# Segregation energy from the edge of an iron profile

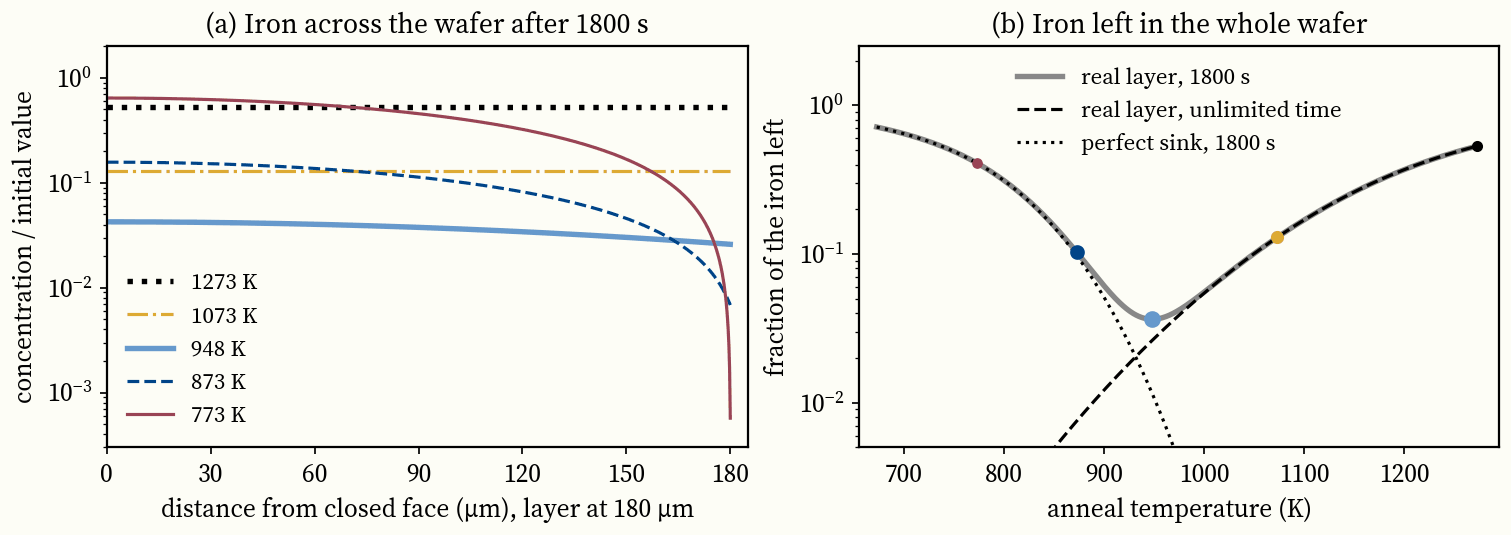

A gettering layer draws iron out of a silicon wafer because iron prefers the layer, and more strongly so on cooling. How strongly can be estimated from these calculated diffusion profiles, even where the anneal is far from finished.

The model wafer is closed on the left. On the right it touches a thin, well-mixed layer that starts clean and never saturates. Let $\beta$ be the layer's iron content divided by what the whole wafer would hold at the concentration found at the interface. With fixed thicknesses, $\beta$ is proportional to the segregation coefficient, so both share one activation energy $E_s$.

**A flat profile needs one reading.** In panel (a), the 1073 K line is level at $0.13 \pm 0.01$ of the initial concentration. This is both the interface value and the fraction left in the wafer. The rest is in the layer:

$$\beta_{1073}=\frac{1-0.13}{0.13}\approx 6.7$$

**A steep profile needs two.** At 773 K the wafer is still far from uniform, but the model keeps the interface itself in local equilibrium at every moment. The dark red curve ends at $c_1=(5.7\pm0.6)\times10^{-4}$. The dark red dot in panel (b) supplies the fraction left, $r=0.41\pm0.02$. Hence

$$\beta_{773}=\frac{1-r}{c_1}=\frac{0.59}{5.7\times10^{-4}}\approx 1035$$

**Two temperatures give the energy.** With $\beta\propto e^{E_s/k_BT}$, where $k_B$ is Boltzmann's constant and $T$ the temperature,

$$E_s=\frac{k_B\ln(1035/6.7)}{1/773\ \text{K}-1/1073\ \text{K}}
=\frac{5.04}{4.20\ \text{eV}^{-1}}\approx1.20\ \text{eV}$$

The reading errors are about 11% in $\beta_{773}$ and 9% in $\beta_{1073}$. Combined in quadrature, they shift the logarithm by 0.14, so

$$E_s=1.20\pm0.03\ \text{eV}$$

The logarithm is forgiving: a 10% misreading of the steep curve's endpoint costs only about 0.02 eV.

**The dashed curve tests the method.** Unlimited time would leave a fraction $1/(1+\beta)$, which in terms of the two readings is

$$r_{\rm eq}=\frac{c_1}{1-r+c_1}$$

Take $c_1$ from the right end of the 873 K profile and $r$ from the blue dot. Then go straight down from that dot to the black dashed curve: its height should match your result within reading error. On this logarithmic axis the gap shows a ratio, so subtract the two values instead: roughly 0.09 of the initial iron has still to diffuse into the layer before equilibrium is reached.

The energy recovered here is a property of the model's chosen segregation law, not a measurement on iron. Using the method on a real wafer would also require the iron to stay dissolved, which is doubtful at 773 K: precipitates would spoil the balance that assigns all missing iron to the layer.